## Appendix: Interaction parameters of a charged silica slurry from the tail of $h(r)$

### Premises and problem

The model system is a polishing slurry of charged silica particles, treated as a homogeneous, isotropic fluid of points with number density $\rho$. Two particles at separation $r$ repel each other with the truncated Yukawa energy

$$\frac{u(r)}{k_BT}=K\,\frac{e^{-\kappa r}}{r}\quad(0<r<r_c),\qquad u(r)=0\quad(r>r_c).$$

The coupling length $K$, the screening constant $\kappa$ and the density $\rho$ are positive. The direct correlation function is closed by the random phase approximation, $c(r)=-u(r)/k_BT$ at every $r$. No core condition is imposed on $h$. Fourier transforms are

$$\hat f(q)=\frac{4\pi}{q}\int_0^\infty r f(r)\sin(qr)\,dr .$$

The cut-off is known: $r_c=$ 200 nm. The tail of a computed $h(r)$ has been fitted to

$$r\,h(r)= A\,e^{-r/\xi}\cos\!\left(\frac{2\pi r}{\Lambda}+\theta\right).$$

The following readings are made up for this exercise and rounded as data are. Their standard errors are taken as independent.

| Reading | Value (nm) | Standard error (nm) |
|---|---|---|
| wavelength $\Lambda$ | 204.5 | 0.6 |
| decay length $\xi$ | 92.0 | 0.9 |
| amplitude $A$ | 6.0 | 0.1 |

**Problem.** Find $\kappa$, $\rho$ and $K$, show that the fitted term is the leading one, and carry the errors of the readings through to the parameters.

### The tail as a sum over poles

The Ornstein-Zernike relation gives $\hat h=\hat c/(1-\rho\hat c)$ and $S(q)=1+\rho\hat h=1/(1-\rho\hat c)$. Since $\hat h$ is even in $q$, the inverse transform is

$$r\,h(r)=\frac{1}{2\pi^2}\int_0^\infty q\,\hat h(q)\sin(qr)\,dq=\frac{1}{4\pi^2 i}\int_{-\infty}^{\infty}q\,\hat h(q)\,e^{iqr}\,dq .$$

Because $c$ has finite range, $\hat c$ is analytic at every complex $q$. The singularities of $\hat h$ are then the zeros $q_n$ of $1-\rho\hat c$. Let the path of integration be raised to the line $\operatorname{Im}q=B/r_c$, chosen to pass through no zero. For simple zeros, the residue theorem gives

$$r\,h(r)=\frac1{2\pi}\sum_{0<\operatorname{Im}q_n<B/r_c}R_n e^{iq_nr}+O(e^{-Br/r_c}),\qquad R_n=-\frac{q_n}{\rho^2\hat c'(q_n)} .$$

The residue follows from $\hat c(q_n)=1/\rho$. The remainder is bounded as stated for $r\ge 2r_c$. On the raised line $q\hat h$ falls off as $1/q$ times a combination of $1$ and $e^{\pm iqr_c}$, plus terms of order $1/q^2$. Multiplied by $e^{iqr}$, the $1/q$ terms keep oscillating when $r>r_c$, so their integral converges.

With $q=a_1+ia_0$, the real and imaginary parts of $q=\rho q\,\hat c(q)$ are

$$a_1=4\pi\rho\int_0^{r_c} r\,c(r)\cosh(a_0r)\sin(a_1r)\,dr,$$

$$a_0=4\pi\rho\int_0^{r_c} r\,c(r)\sinh(a_0r)\cos(a_1r)\,dr .$$

If $q$ is a zero, so is $-q^*$, and its residue is $R^*$. The pair contributes $(|R|/\pi)\,e^{-a_0r}\cos(a_1r+\arg R)$. Comparison with the fit gives

$$a_0=1/\xi,\qquad a_1=2\pi/\Lambda,\qquad A=|R|/\pi,\qquad \theta=\arg R .$$

### The model in reduced form

Set $x=qr_c=a+ib$, $k=\kappa r_c$ and $g=4\pi\rho Kr_c^2$. Then $1-\rho\hat c=D(x)$ with

$$D(x)=1+gJ(x,k),\qquad J=\frac1x\int_0^1e^{-ks}\sin(xs)\,ds=\frac{N}{x^2+k^2},$$

$$N=1-e^{-k}\left(\cos x+\frac{k\sin x}{x}\right).$$

For real $x$, $N\ge 1-(1+k)e^{-k}>0$, so $D>1$ and no pole of $S$ lies on the real axis. On the imaginary axis, $x=iy$ with $y>0$, the integrand of $J$ becomes $e^{-ks}\sinh(ys)/y>0$, so $D>1$ again. The model therefore has no monotonic pole, and its poles come in pairs that describe damped oscillations.

### Step 1: screening constant and coupling strength

The readings give $a=2\pi r_c/\Lambda=$ 6.145 and $b=r_c/\xi=$ 2.174. The two pole equations become $a=-gX(k)$ and $b=-gY(k)$, where

$$X=\int_0^1e^{-ks}\cosh(bs)\sin(as)\,ds=\tfrac12\left[\mathcal S(k-b)+\mathcal S(k+b)\right],$$

$$Y=\int_0^1e^{-ks}\sinh(bs)\cos(as)\,ds=\tfrac12\left[\mathcal C(k-b)-\mathcal C(k+b)\right],$$

$$\mathcal S(m)=\frac{a-e^{-m}(m\sin a+a\cos a)}{m^2+a^2},\qquad \mathcal C(m)=\frac{m+e^{-m}(a\sin a-m\cos a)}{m^2+a^2}.$$

Elimination of $g$ leaves one real equation for $k$:

$$f(k)=aY(k)-bX(k)=\int_0^1e^{-ks}w(s)\,ds=0,$$

$$w(s)=a\cos(as)\sinh(bs)-b\sin(as)\cosh(bs).$$

**This equation has one root.** The readings satisfy $3\pi/2<a<2\pi$. Where $\cos(as)\neq0$,

$$w=ab\cos(as)\cosh(bs)\left[\frac{\tanh(bs)}b-\frac{\tan(as)}a\right].$$

- For $0<as<\pi/2$, $\tan(as)/a>s>\tanh(bs)/b$, so $w<0$.
- For $\pi/2\le as\le\pi$, the first term of $w$ is not positive and the second is not positive either. They do not vanish together, so $w<0$.
- For $\pi<as<3\pi/2$, the bracket decreases strictly from a positive value to $-\infty$. Since the cosine is negative, $w$ changes once from negative to positive, at some $s_*$.
- For $3\pi/2\le as\le a$, $w>0$.

Hence $(s-s_*)w(s)\ge0$ on the whole interval, and

$$\frac{d}{dk}\left[e^{ks_*}f(k)\right]=-\int_0^1(s-s_*)e^{-k(s-s_*)}w(s)\,ds<0 .$$

So $f$ has at most one zero. For large $k$ small $s$ dominates and $f<0$, while the readings give $f(0)=$ 1.68, which is positive. One positive root exists:

$$k=\kappa r_c,\qquad g=-\frac{a}{X(k)} .$$

The values are $k=$ 1.064 and $g=$ 59.9.

### Step 2: the fitted pair is the leading one

The zeros of $D$ in the strip $0<\operatorname{Im}x<B$ are counted by the argument principle. $D$ is real and positive on the real axis and at $x=iB$, it tends to 1 at both ends of the strip, and $D(-x^*)=D(x)^*$. The number of zeros is therefore

$$n(B)=\frac1\pi\left[\operatorname{Arg}D(T+iB)-\int_0^T\operatorname{Im}\frac{D'(t+iB)}{D(t+iB)}\,dt\right],$$

provided that $|D-1|<1$ for $\operatorname{Re}x\ge T$ on the line. A sufficient condition, from $|\cos x|,|\sin x|\le\cosh B$, is

$$g\left[1+e^{-k}\cosh B\,(1+k/T)\right]<T^2-B^2 .$$

It holds for $T=5a/2$ and both heights used here. The count is $n=0$ at $B=$ 0.9 $b$ and $n=2$ at $B=$ 1.1 $b$. These heights enclose the fitted $b$, so the two zeros are $\pm a+ib$. They are simple, and no other pole has an equal or smaller imaginary part.

### Step 3: density and coupling length

Define the logarithmic derivatives

$$P=\frac{\partial\ln J}{\partial x}=\frac{e^{-k}}{N}\left(\sin x-\frac{k\cos x}{x}+\frac{k\sin x}{x^2}\right)-\frac{2x}{x^2+k^2},$$

$$Q=\frac{\partial\ln J}{\partial k}=\frac{e^{-k}}{N}\left(\cos x+\frac{(k-1)\sin x}{x}\right)-\frac{2k}{x^2+k^2}.$$

At the pole $gJ=-1$, so $D'(x)=gJP=-P$ and $\rho\,\hat c'(q)=-r_cD'(x)=r_cP$. The residue is

$$R=-\frac{x}{\rho r_c^2P}.$$

With $A=|R|/\pi$ and the definition of $g$,

$$\rho=\frac{|x/P|}{\pi r_c^2A},\qquad K=\frac{g}{4\pi\rho r_c^2}=\frac{gA}{4}\left|\frac Px\right| .$$

The phase $\theta=\arg(-x/P)$ contains neither $A$ nor $\rho$. It is fixed by $\Lambda$, $\xi$ and $r_c$, and equals −0.708 rad here. A fitted phase would thus be a fourth reading that tests the model without adding an unknown.

### Step 4: errors

Small changes of the readings move the pole by

$$\delta x=-a\,\delta\ln\Lambda-ib\,\delta\ln\xi .$$

The condition $gJ(x,k)=-1$ must continue to hold, so

$$\delta\ln g+P\,\delta x+Q\,\delta k=0 .$$

Since $g$ and $k$ are real, the imaginary and real parts give in turn

$$\delta k=-\frac{\operatorname{Im}(P\,\delta x)}{\operatorname{Im}Q},\qquad \delta\ln g=-\operatorname{Re}(P\,\delta x)-\operatorname{Re}(Q)\,\delta k .$$

The denominator is not zero: at the root the monotonicity of $e^{ks_*}f$ gives $\partial_k\operatorname{Im}J<0$, and $\partial_kJ=QJ=-Q/g$ turns this into $\operatorname{Im}Q>0$. From the formulas of Step 3,

$$\delta\ln\rho=\operatorname{Re}\left[\frac{\delta x}{x}-\frac{1}{P}\left(\frac{\partial P}{\partial x}\delta x+\frac{\partial P}{\partial k}\delta k\right)\right]-\delta\ln A,$$

$$\delta\ln K=\delta\ln g-\delta\ln\rho .$$

The resulting coefficients $\partial\ln(\text{parameter})/\partial\ln(\text{reading})$ are:

| Parameter | $\Lambda$ | $\xi$ | $A$ |
|---|---|---|---|
| $\kappa$ | −10.5 | −2.14 | 0 |
| $\rho$ | 14.7 | −0.254 | −1 |
| $K$ | −42.9 | 0.259 | 1 |

For independent errors, with $M_{pj}$ the coefficient of parameter $p$ for reading $j$ and $\epsilon_j$ the relative standard error of that reading, the relative variance of $p$ to first order is

$$\left(\frac{\sigma_p}{p}\right)^2=\sum_j M_{pj}^2\,\epsilon_j^2 .$$

For $K$, the wavelength contributes 13 percent, the decay length 0.25 percent and the amplitude 1.7 percent, added in quadrature.

Step 4 is illustrated by the first-order relative standard errors of $K$, $\rho$ and $\kappa$, plotted against the standard error of $\Lambda$ at fixed $r_c=$ 200 nm, $\Lambda=$ 204.5 nm, $\xi=$ 92.0 ± 0.9 nm and $A=$ 6.0 ± 0.1 nm. The error of $K$ rises most steeply, from 1.7 percent for an exactly known wavelength to 13 percent at the stated error of 0.6 nm.

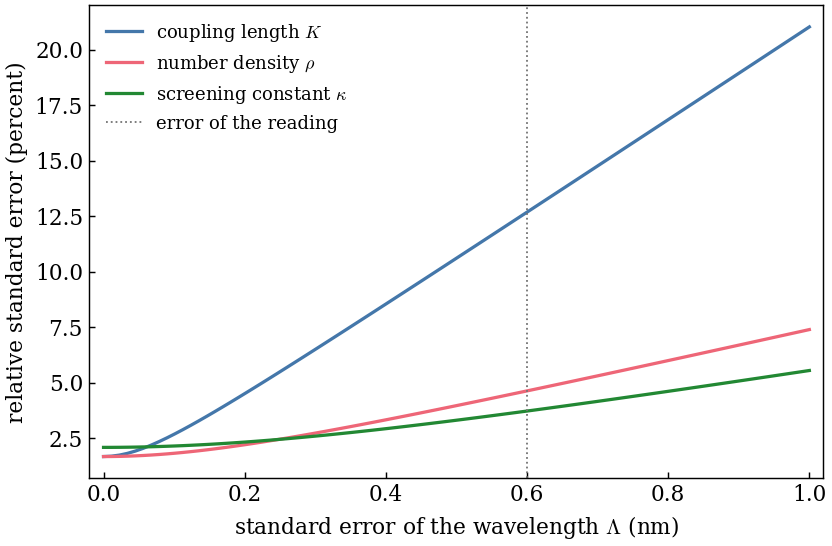

The parameters share their readings, so their errors are correlated. The covariance of $\ln\kappa$ and $\ln K$ is $\sum_jM_{\kappa j}M_{Kj}\epsilon_j^2$, which gives a correlation coefficient of 0.81.

### Result

| Parameter | Inferred value | Standard error |
|---|---|---|
| screening length $1/\kappa$ (nm) | 188 | 7.02 |
| number density $\rho$ (cm$^{-3}$) | 3.78 × 10¹⁵ | 1.75 × 10¹⁴ |
| coupling length $K$ (nm) | 31.5 | 4.00 |

These values belong to the truncated Yukawa model with the random phase closure and the stated cut-off. The errors are those of the readings, carried to first order.